\section*{Does leftover CO change the oxygen balance of a burn abater by just half the CO?}

\subsection*{Question}

I burn the exhaust of a tungsten CVD chamber with methane. The abater receives 5 × 10¹⁹ WF$_6$ molecules per second, 2 × 10²¹ H$_2$ molecules per second and 10²¹ CH$_4$ molecules per second. For the oxygen demand I use
\begin{equation}
R_0=N_{\mathrm C}+N_{\mathrm{Si}}+N_{\mathrm S}+\tfrac32N_{\mathrm W}+\tfrac14(N_{\mathrm H}-N_{\mathrm F})-\tfrac12N_{\mathrm O},
\label{eq:full}
\end{equation}
where each $N$ is a feed total in atoms per second and $R_0$ counts O$_2$ molecules per second. This assumes full conversion to CO$_2$, SiO$_2$, SO$_2$, WO$_3$, N$_2$, HF and H$_2$O. But at the burner outlet a fraction 0.02 of the carbon is still CO. Do I simply subtract half an O$_2$ per CO?

\subsection*{Answer}

No: hydrogen that has not become water also leaves oxygen unused. If the outlet gas obeys the equilibrium used below, your CO reading fixes that second part too, and in your case it is the larger one.

\textbf{Where full conversion enters.} Let $N_{\mathrm O}$ count the oxygen atoms bound in the feed, without the O$_2$ supplied for burning. Take $N_{\mathrm H}\ge N_{\mathrm F}$ and let all fluorine leave as HF. (With $N_{\mathrm H}<N_{\mathrm F}$ there are too few hydrogen atoms for that.) The remaining hydrogen could form
\begin{equation}
w=\tfrac12(N_{\mathrm H}-N_{\mathrm F})
\end{equation}
water molecules per second. Now let $u$ molecules of CO and $v$ molecules of H$_2$ leave per second, and keep the other products as listed. Then CO$_2$ leaves at the rate $N_{\mathrm C}-u$ and H$_2$O at the rate $w-v$. If $R$ is the O$_2$ consumed per second, counting oxygen atoms gives
\begin{equation}
N_{\mathrm O}+2R=2(N_{\mathrm C}-u)+u+2N_{\mathrm{Si}}+2N_{\mathrm S}+3N_{\mathrm W}+(w-v).
\end{equation}
Solving for $R$,
\begin{equation}
R=R_0-\Delta,\qquad \Delta=\tfrac12(u+v).
\label{eq:slip}
\end{equation}
Full conversion is the step $u=v=0$, which turns this into \eqref{eq:full}. Your proposal keeps $u$ but still sets $v=0$.

\textbf{How CO fixes the hydrogen.} Write $u=xN_{\mathrm C}$ and $v=yw$. As a model, suppose that the reaction
\begin{equation}
\mathrm{CO_2+H_2\rightleftharpoons CO+H_2O}
\end{equation}
is in equilibrium when the gas is quenched, that the composition is frozen from there on, and that the oxidation of CO and H$_2$ by O$_2$ has stopped short of completion. For ideal gases the equilibrium constant is a ratio of partial pressures. Two molecules stand on each side, so the total pressure and any nitrogen dilution cancel at a given quench temperature:
\begin{equation}
K=\frac{xN_{\mathrm C}\,(1-y)w}{(1-x)N_{\mathrm C}\,yw}
=\frac{x(1-y)}{(1-x)y}.
\end{equation}
Hence
\begin{equation}
y=\frac{x}{x+K(1-x)}=\frac{x}{K}+\frac{K-1}{K^2}\,x^2+\dots
\label{eq:y}
\end{equation}
To first order in $x$, at fixed $K$, equation \eqref{eq:slip} becomes
\begin{equation}
\Delta\simeq\frac{x}{2}\left(N_{\mathrm C}+\frac{w}{K}\right).
\label{eq:first}
\end{equation}
The first term is your half O$_2$ per CO. The second is the unburned hydrogen, and it exceeds the first when $w>KN_{\mathrm C}$.

\textbf{Your numbers.} Each WF$_6$ brings one W and six F, each H$_2$ two H, and each CH$_4$ one C and four H. There is no Si, S or bound O in this feed. So
\begin{equation}
N_{\mathrm H}-N_{\mathrm F}=2\dot n_{\mathrm{H_2}}+4\dot n_{\mathrm{CH_4}}-6\dot n_{\mathrm{WF_6}},
\end{equation}
where $\dot n$ denotes a molecular feed rate. This is positive here, and $w$ is 3.85 × 10²¹ s$^{-1}$. I take an assumed equilibrium constant $K$ of 2 at the quench. The rates of O$_2$ are then:

\begin{itemize}
\item full conversion, $R_0$: 3.00 × 10²¹ s$^{-1}$;
\item CO part of the correction: 1.00 × 10¹⁹ s$^{-1}$;
\item H$_2$ part, to first order: 1.92 × 10¹⁹ s$^{-1}$;
\item total correction from \eqref{eq:first}: 2.92 × 10¹⁹ s$^{-1}$, or 0.97 percent of $R_0$;
\item total correction with the unexpanded $y$ from \eqref{eq:y}: 2.94 × 10¹⁹ s$^{-1}$.
\end{itemize}

The first-order result agrees with the unexpanded one to within one percent. Counting CO alone would give a correction smaller by the factor 2.92. These sizes belong to the model with the assumed $K$; a smaller $K$ means more H$_2$ for the same CO reading.

The O$_2$ correction, as a percentage of $R_0$, is plotted against $K$ for your feed rates and a CO fraction fixed at 0.02, with the unexpanded $y$ from \eqref{eq:y}. The CO part stays constant, while the H$_2$ part falls as $K$ rises and remains the larger of the two up to a $K$ of about 3.9.

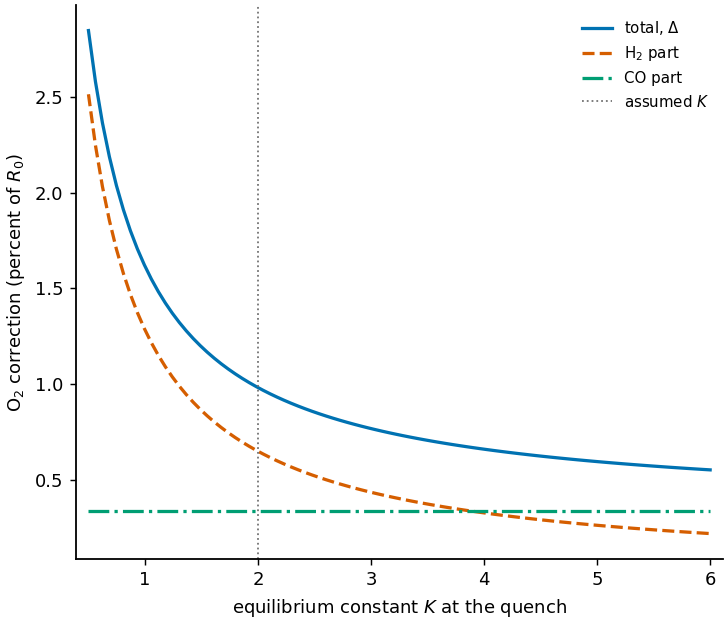

\textbf{Do not lower the oxygen setpoint by $\Delta$.} Burning the remaining CO and H$_2$ takes half an O$_2$ for each molecule, which is $\Delta$ again. The consumption is $R_0-\Delta$, but the demand for full conversion is still $R_0$. If you supply O$_2$ at exactly the rate $R_0$, then $\Delta$ is the rate at which O$_2$ leaves unused, alongside the CO and H$_2$ it could have burned.